# Coherent two-phase equilibrium: the Cahn–Larché model

**Student:** Two phases coexist at the compositions where a common tangent touches their free-energy curves, and the overall composition sets how much there is of each. Why should that change when the two phases share one lattice?

**Lecturer:** The tangent construction follows when the free energy of the mixture is the sum of the free energies of the phases, weighted by their amounts. If the phases have different natural lattice spacings and are forced onto one lattice, there is also an elastic energy, and it is not linear in the amounts. We will derive that energy, add it and minimise again.

## Premises

**Lecturer:** Take a host crystal at fixed temperature $T$ with $x$ interstitial hydrogen atoms per host atom. It can form a hydrogen-poor phase α and a hydrogen-rich phase β. Let $z$ be the fraction of host atoms in β, and $\Omega$ the volume per host atom in the reference lattice, which is unstrained α. There are five premises.

1. The stress-free free energies per host atom are two parabolas in $x$ with the same curvature. Their common tangent touches them at $x_\alpha^0$ and $x_\beta^0$, with $x_\beta^0>x_\alpha^0$.
2. Stress-free β is larger than stress-free α by a linear strain $\varepsilon$ in every direction. This misfit does not depend on the compositions.
3. Both phases obey linear elasticity with the same cubic constants. These satisfy the stability conditions $C_{11}>C_{12}$ and $C_{11}+2C_{12}>0$, and also $C_{44}\ge G$, where $G=(C_{11}-C_{12})/2$.
4. The crystal is coherent: the displacement is continuous across every interface. The interfaces carry no energy of their own.
5. The crystal is a periodic repetition of a cell of $N$ host atoms, with $N$ large, under zero mean stress. Hydrogen and interfaces are free to move.

Now define a reduced composition $c$ by

$$x=\bar x+hc,\qquad \bar x=\frac{x_\alpha^0+x_\beta^0}{2},\qquad h=\frac{x_\beta^0-x_\alpha^0}{2},$$

and subtract the common tangent from both parabolas. What remains is

$$f_\alpha=a(c+1)^2,\qquad f_\beta=a(c-1)^2,\qquad a>0. \tag{1}$$

**Student:** You have just thrown away part of the free energy.

**Lecturer:** The part I removed is linear in $x$ and the same for both phases. Its total depends on the amount of hydrogen and not on how that hydrogen is distributed, so it cannot move the minimum of a closed crystal. Its slope, which I call $\mu_H^0$, returns when we connect the crystal to a gas.

**Student:** The second premise bothers me more. You make β larger than α, yet adding hydrogen within either phase changes nothing in its size.

**Lecturer:** That premise defines the model: the misfit belongs to the phase, and every result below is conditional on it. It makes the elastic energy independent of the compositions. Since the parabolas are convex, any variation of composition within a phase then raises the free energy, so each phase has a uniform composition, $c_\alpha$ or $c_\beta$.

## The elastic energy

**Student:** Then I don't see how you can go on. The elastic energy depends on the shapes of the β regions, and you haven't specified them.

**Lecturer:** I will find a lower bound that holds for all shapes, and then a shape that reaches it. Let $\theta(\mathbf r)$ be 1 in β and 0 in α, so that its cell average is $\langle\theta\rangle=z$. Coherence means that the total strain is a uniform part $E_{ij}$ plus the strain of one continuous periodic displacement $\mathbf u$. The elastic strain is the total strain minus the stress-free strain:

$$e_{ij}=E_{ij}+\tfrac12(\partial_iu_j+\partial_ju_i)-\varepsilon\,\theta\,\delta_{ij}.$$

In the cube axes the energy density is

$$w=\tfrac12C_{11}(e_{11}^2+e_{22}^2+e_{33}^2)+C_{12}(e_{11}e_{22}+e_{22}e_{33}+e_{33}e_{11})+2C_{44}(e_{12}^2+e_{23}^2+e_{31}^2).$$

Using the definition of $G$ to eliminate $C_{11}$, regroup it as

$$w=w_0+2(C_{44}-G)(e_{12}^2+e_{23}^2+e_{31}^2),\qquad w_0=\tfrac12C_{12}(\operatorname{tr}e)^2+G\sum_{ij}e_{ij}^2. \tag{2}$$

By premise 3 the extra term cannot be negative, so $w\ge w_0$. And $w_0$ is built from rotational invariants, so it has the same form in any orthonormal axes.

**Student:** It still contains the unknown displacement field.

**Lecturer:** Expand $\theta$ and $\mathbf u$ in Fourier series. Because $w_0$ is quadratic with constant coefficients, Parseval's theorem turns its average into a sum of separate terms, one for each wavevector $\mathbf k$. The term $\mathbf k=0$ vanishes when $E_{ij}=\varepsilon z\,\delta_{ij}$, which is the condition of zero mean stress.

For any other $\mathbf k$, turn the axes so that axis 3 lies along $\mathbf k$. A displacement that varies along axis 3 contributes to the strain components $e_{13}$, $e_{23}$ and $e_{33}$ and to no others. Hence $e_{12}=0$ and $e_{11}=e_{22}=-\eta$, where $\eta=\varepsilon\theta_{\mathbf k}$. The components $e_{13}$ and $e_{23}$ are free and enter as positive squares, so we set them to zero. With $e_{33}=s$, this wavevector contributes

$$\tfrac12C_{12}\,|s-2\eta|^2+G\left(2|\eta|^2+|s|^2\right).$$

The coefficient of $|s|^2$ is $C_{11}/2$, which the stability conditions make positive. The minimum lies where $C_{12}(s-2\eta)+2Gs=0$, that is, at $s=2C_{12}\eta/C_{11}$. Substituting gives $Y|\eta|^2$, with

$$Y=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}. \tag{3}$$

**Student:** And the shapes are now hidden in the coefficients $\theta_{\mathbf k}$.

**Lecturer:** They drop out, because $Y$ is the same for every direction of $\mathbf k$. Use Parseval's theorem again, together with $\theta^2=\theta$:

$$\sum_{\mathbf k\ne0}|\theta_{\mathbf k}|^2=\langle\theta^2\rangle-\langle\theta\rangle^2=z(1-z).$$

Every coherent arrangement therefore has $\langle w\rangle\ge Y\varepsilon^2z(1-z)$.

Now take a stack of plates normal to a cube axis. All its wavevectors lie along that axis, so the turned axes can be the cube axes. The minimising strain has no shear components there, the extra term in (2) vanishes, and the bound is reached. The least elastic energy per host atom is thus

$$F_{\rm el}=A\,z(1-z),\qquad A=\Omega Y\varepsilon^2. \tag{4}$$

**Student:** I would like to see that factor $z(1-z)$ without Fourier series.

**Lecturer:** In the stack, all plates share the in-plane strain $\varepsilon z$. The α plates are stretched by $\varepsilon z$ and the β plates are compressed by $\varepsilon(1-z)$. Each stores an energy density $Y$ times the square of its in-plane elastic strain, so the average is

$$Y\varepsilon^2\left[(1-z)z^2+z(1-z)^2\right]=Y\varepsilon^2z(1-z).$$

## Minimising at fixed overall composition

**Lecturer:** Close the crystal, so that its overall composition $c$ is fixed. We must minimise

$$F=(1-z)\,a(c_\alpha+1)^2+z\,a(c_\beta-1)^2+Az(1-z) \tag{5}$$

subject to

$$c=(1-z)c_\alpha+zc_\beta,\qquad 0\le z\le1.$$

Write the departures from the stress-free compositions as $\delta_\alpha=c_\alpha+1$ and $\delta_\beta=c_\beta-1$. The constraint fixes their weighted mean:

$$\delta\equiv(1-z)\delta_\alpha+z\delta_\beta=c+1-2z. \tag{6}$$

Expanding both sides verifies the identity

$$(1-z)\delta_\alpha^2+z\delta_\beta^2=\delta^2+z(1-z)(\delta_\alpha-\delta_\beta)^2.$$

At given $c$ and $0<z<1$, the first term on the right is fixed and the second is least when $\delta_\alpha=\delta_\beta=\delta$. Both phases are displaced by the same amount, and one variable is left:

$$F(z)=a(c+1-2z)^2+Az(1-z). \tag{7}$$

At $z=0$ and $z=1$ this gives the single-phase energies (1), so it covers the whole interval.

**Student:** Now set the derivative to zero and we're done.

**Lecturer:** A zero derivative could mark a maximum, or lie outside the interval. The second derivative is $2(4a-A)$, so its sign depends on the ratio

$$\lambda=\frac{A}{4a}.$$

Put $m=2z-1$, which runs from $-1$ to $1$. Then $z(1-z)=(1-m^2)/4$ and

$$F=a(c-m)^2+a\lambda(1-m^2). \tag{8}$$

Take $\lambda<1$ first. Completing the square gives

$$F=a\lambda-\frac{a\lambda c^2}{1-\lambda}+a(1-\lambda)\left(m-\frac{c}{1-\lambda}\right)^2. \tag{9}$$

The minimum is at $m=c/(1-\lambda)$ if that value lies inside the interval, and otherwise at the nearer end. So the crystal is pure α for $c\le-(1-\lambda)$ and pure β for $c\ge1-\lambda$. The two phases coexist when

$$A<4a\quad\text{and}\quad|c|<1-\frac{A}{4a}, \tag{10}$$

and the fraction of β is then

$$z=\frac12\left(1+\frac{c}{1-\lambda}\right). \tag{11}$$

For the compositions, insert $c=(1-\lambda)m$ into (6). This gives $\delta=c-m=-\lambda m$, or

$$c_\alpha=-1+\frac{A(1-2z)}{4a},\qquad c_\beta=1+\frac{A(1-2z)}{4a}. \tag{12}$$

Equations (10) to (12) are the Cahn–Larché equilibrium. For $A=0$ they reduce to the common-tangent result, with $c_\alpha=-1$, $c_\beta=1$ and coexistence for $|c|<1$.

## What happens to the tie-lines

**Student:** Wait. Between $c=-1$ and $c=-1+\lambda$ the α phase is supersaturated, and you say it stays pure. Surely a small enough amount of β costs next to no elastic energy.

**Lecturer:** It also gains next to no chemical energy. Both are of first order in $z$. From (7),

$$\left.\frac{dF}{dz}\right|_{z=0}=-4a(c+1)+A.$$

Making the amount smaller does not change the sign of this slope. The chemical gain exceeds the elastic cost when $c+1>A/4a$, which is the edge of the field in (10).

**Student:** Then at least the tie-line should run from one edge of that field to the other.

**Lecturer:** It does not. In terms of the overall composition, the common shift in (12) is

$$\delta=-\frac{\lambda c}{1-\lambda}. \tag{13}$$

The tie-line keeps its stress-free length $c_\beta-c_\alpha$, while the width of the field is smaller by the factor $1-\lambda$. At the left edge the tie-line runs from $-1+\lambda$ to $1+\lambda$. At the right edge it runs from $-1-\lambda$ to $1-\lambda$. In between, $|\delta|<\lambda$, so both its ends lie outside the two-phase field. The edges tell you which overall compositions give two phases, and (12) tells you what those phases contain.

**Student:** But (13) says that when I add hydrogen to the crystal, both phases get poorer in hydrogen. That cannot conserve anything.

**Lecturer:** Do the accounting with $c=\delta+m$. A rise $dc$ changes $m$ by $dc/(1-\lambda)$, which is more than $dc$, and changes $\delta$ by $-\lambda\,dc/(1-\lambda)$. The two changes add up to $dc$. The newly formed β takes up all the added hydrogen and draws the remainder from the material already there. The lever rule, $z=(c-c_\alpha)/(c_\beta-c_\alpha)$, holds with the ends (12), since it is the constraint rewritten.

**Student:** And the common tangent? Hydrogen is mobile, so its chemical potential has to be the same in both phases.

**Lecturer:** It is the same. Both parabolas have the slope

$$\mu=2a\delta=\tfrac12A(1-2z) \tag{14}$$

at their respective compositions. The two tangents are parallel, but they need not coincide. Their intercepts at $c=0$ are $f_\alpha-\mu c_\alpha=a\delta^2-\mu(\delta-1)$ and $f_\beta-\mu c_\beta=a\delta^2-\mu(\delta+1)$. The first exceeds the second by $2\mu=A(1-2z)$, which is $dF_{\rm el}/dz$. The gap between the tangents pays for the change in elastic energy when an interface moves. For $A>0$ it closes at the single point $z=1/2$.

## The Williams point

**Student:** Equation (11) has $1-\lambda$ in a denominator. What happens when the elastic energy is large enough to make that vanish?

**Lecturer:** Return to (8), which has no denominator. For $\lambda>1$ it is strictly concave in $m$, so its minimum is at an end of the interval. The two ends have energies $a(c+1)^2$ and $a(c-1)^2$. The crystal is therefore pure α for $c<0$ and pure β for $c>0$. At $c=0$ the two pure states tie, and

$$F=a+a(\lambda-1)(1-m^2)$$

shows that every mixture lies above them.

For $\lambda=1$, equation (8) becomes $F=a(1+c^2)-2acm$, which is linear in $m$. Again a pure phase wins, except at $c=0$, where all values of $z$ have the same energy.

In the plane of $c$ and $A$, the two-phase field is thus a triangle. Its base runs from $c=-1$ to $c=1$ at $A=0$, and its sides $c=\pm(1-A/4a)$ meet at

$$c=0,\qquad A=4a. \tag{15}$$

This is the Williams point. Above it the α and β fields meet along the line $c=0$, with no two-phase field between them.

**Student:** A two-phase field that shrinks to a point sounds like a critical point.

**Lecturer:** At a critical point the two phases become identical. Here $c_\beta-c_\alpha$ keeps its stress-free value and the misfit remains $\varepsilon$ all the way to the apex. The field closes because the chemical saving from splitting the crystal at $c=0$ into equal parts, which is $a$, is used up by the elastic cost $A/4$.

## Contact with a gas: hysteresis

**Student:** I have a worse objection. Inside the field, (9) leaves

$$F_{\min}=a\lambda-\frac{a\lambda c^2}{1-\lambda},$$

which is concave in $c$. I could lower the free energy by giving one half of the crystal more hydrogen than the other.

**Lecturer:** You would be adding the energies of the halves as if they were detached. Let them have β fractions $z_1$ and $z_2$, so that $z=(z_1+z_2)/2$. The bound (4) applies to the whole coherent crystal, and

$$Az(1-z)=\tfrac12A\left[z_1(1-z_1)+z_2(1-z_2)\right]+\tfrac14A(z_1-z_2)^2.$$

Your sum omits the last term. With it included, your divided crystal is one more arrangement with fraction $z$, and we have already minimised over those. The concavity does matter once the total amount of hydrogen can change.

**Student:** Then open the crystal to hydrogen gas.

**Lecturer:** Let the gas fix the chemical potential $\mu_H$ per hydrogen atom, and keep the mean stress at zero. Restoring the tangent that we subtracted, the quantity to minimise is $F-(\mu_H-\mu_H^0)x$. Apart from a term independent of the state of the crystal, this is

$$\Phi=F-\mu c,\qquad \mu=h(\mu_H-\mu_H^0).$$

Use (7) and $c=\delta+2z-1$, with $\delta$ and $z$ now independent:

$$\Phi=a\delta^2-\mu\delta-\mu(2z-1)+Az(1-z).$$

The minimum over $\delta$ is at $\delta=\mu/2a$, which leaves

$$\Phi(z)=-\frac{\mu^2}{4a}+\mu+(A-2\mu)z-Az^2. \tag{16}$$

For $A>0$ this is concave, so no mixture is stable at fixed $\mu$. Its stationary point $z^*=\tfrac12-\mu/A$ is the coexistence state (14), which is now a maximum along $z$.

The slope of (16) is $A-2\mu$ at $z=0$ and $-A-2\mu$ at $z=1$. Pure α is therefore a local minimum for $\mu<A/2$, and pure β is a local minimum for $\mu>-A/2$. For $|\mu|<A/2$ both are.

**Student:** But $\Phi(1)-\Phi(0)=-2\mu$. As soon as $\mu$ is positive, β is lower, and a fluctuation should take the crystal there.

**Lecturer:** Any continuous path from α to β must pass through $z^*$, and (16) is already the least value of $\Phi$ at each $z$. The barrier for the cell is therefore at least

$$N\left[\Phi(z^*)-\Phi(0)\right]=\frac{N(A-2\mu)^2}{4A}. \tag{17}$$

At any fixed $\mu$ in the window it grows in proportion to $N$. I now add a sixth premise: the crystal remains in a local minimum for as long as that minimum exists. Absorption then occurs at $\mu=A/2$, where $c$ jumps from $-1+\lambda$ to $1+\lambda$. Desorption occurs at $\mu=-A/2$, where $c$ jumps from $1-\lambda$ to $-1-\lambda$. Each jump lowers $\Phi$ by $A$, so a full cycle dissipates twice that energy per host atom.

To turn this into pressures, take the gas to be ideal $\mathrm{H_2}$. Each molecule supplies two atoms, so

$$\mu_H-\mu_H^0=\tfrac12k_BT\ln(p/p_0),$$

where $p_0$ is the pressure at which the stress-free phases would coexist. Setting $\mu=\pm A/2$ gives

$$\ln\frac{p_{\rm abs}}{p_0}=-\ln\frac{p_{\rm des}}{p_0}=\frac{A}{hk_BT},\qquad \ln\frac{p_{\rm abs}}{p_{\rm des}}=\frac{4\,\Omega Y\varepsilon^2}{(x_\beta^0-x_\alpha^0)\,k_BT}. \tag{18}$$

The coefficient $a$ has dropped out. It sets how far the compositions shift, but it does not enter the pressure ratio.

## A model of α and β palladium hydride

**Student:** Put in numbers for palladium hydride, and tell me which of them are measured.

**Lecturer:** The measured ones are the elastic constants of palladium. The compiled room-temperature values listed by Blaschke are $C_{11}$ = 227.1 GPa, $C_{12}$ = 176.04 GPa and $C_{44}$ = 71.73 GPa. They give $G$ = 25.5 GPa, which is less than $C_{44}$, as premise 3 requires. Equation (3) gives $Y$ = 130 GPa.

I assume that these constants hold in both phases. The other parameters of the model are assumed as well: a volume per palladium atom $\Omega$ = 0.015 nm³, a misfit $\varepsilon$ = 0.03, stress-free compositions $x_\alpha^0$ = 0.05 and $x_\beta^0$ = 0.6, and a coefficient $a$ = 25 meV. The temperature is 300 K.

Then $h$ = 0.275, and (4) gives $A$ = 11.0 meV per palladium atom. Thus $\lambda$ = 0.110, and the model lies below the Williams point. By (10), a closed crystal has two phases for overall compositions between 0.080 and 0.570. Equations (11) and (12) give the following states. In the first and last rows, the composition of the vanishing phase is its limiting value.

| Overall $x$ | β fraction $z$ | $x_\alpha$ | $x_\beta$ |
|---|---|---|---|
| 0.080 | 0 | 0.080 | 0.630 |
| 0.200 | 0.245 | 0.065 | 0.615 |
| 0.325 | 0.500 | 0.050 | 0.600 |
| 0.500 | 0.857 | 0.028 | 0.578 |
| 0.570 | 1 | 0.020 | 0.570 |

**Student:** So both ends slide down by 0.060 as I cross the field. A parabola would happily let $x_\alpha$ go negative.

**Lecturer:** That puts a condition on the parameters, $h\lambda<x_\alpha^0$. Here $h\lambda$ = 0.030, so it is met, and all the compositions in the table lie between 0 and 1.

**Student:** And in contact with the gas?

**Lecturer:** Take a cubic cell of edge 50 nm, which holds 8.3 × 10⁶ palladium atoms. At $p=p_0$ the barrier (17) is $NA/4$, or 8.8 × 10⁵ times $k_BT$. By (18), the model crystal absorbs at 4.68 times $p_0$, jumping from $x$ = 0.080 to 0.630. It desorbs at 0.214 times $p_0$, jumping from $x$ = 0.570 to 0.020. With the assumed parameters, the fully coherent model has a pressure ratio $p_{\rm abs}/p_{\rm des}$ = 21.9 and dissipates 21.9 meV per palladium atom in each cycle.

The isotherm of the coherent crystal falls across the two-phase field, whereas the common tangent ($A=0$) gives a flat plateau at $p_0$. Both curves show the pressure that corresponds to the chemical potential $\mu=2a\delta$ of a closed crystal of overall composition $x$, at 300 K and with the same $a$, $x_\alpha^0$ and $x_\beta^0$. In contact with the gas the crystal skips the falling branch: it jumps along the upper horizontal line from the maximum at $x$ = 0.080 to the β branch, and along the lower one from the minimum at $x$ = 0.570 back to the α branch.

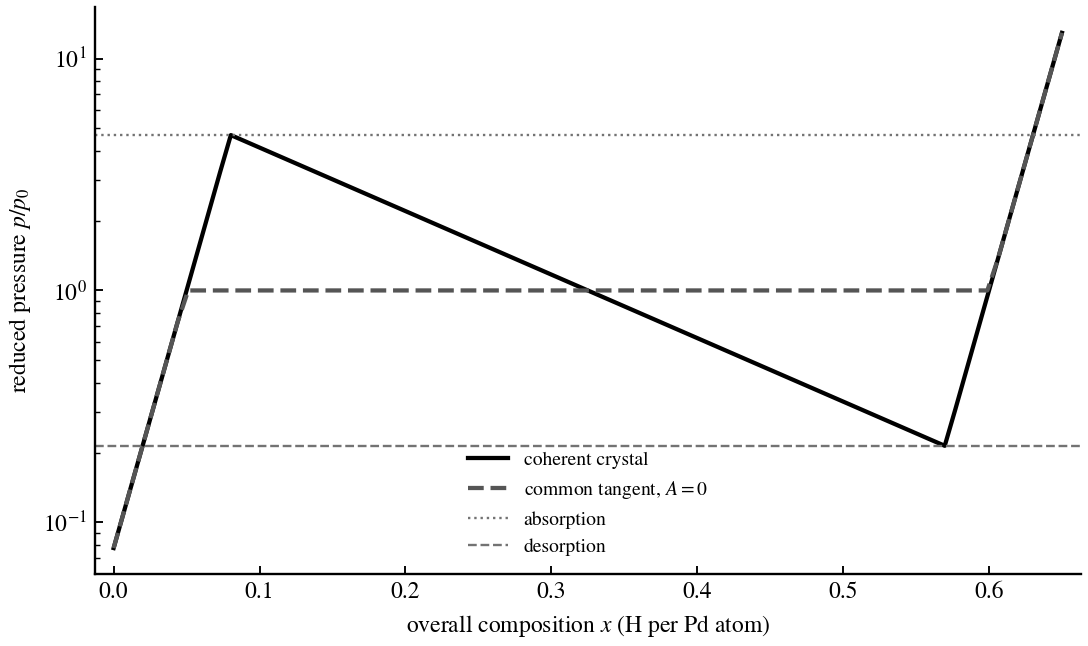

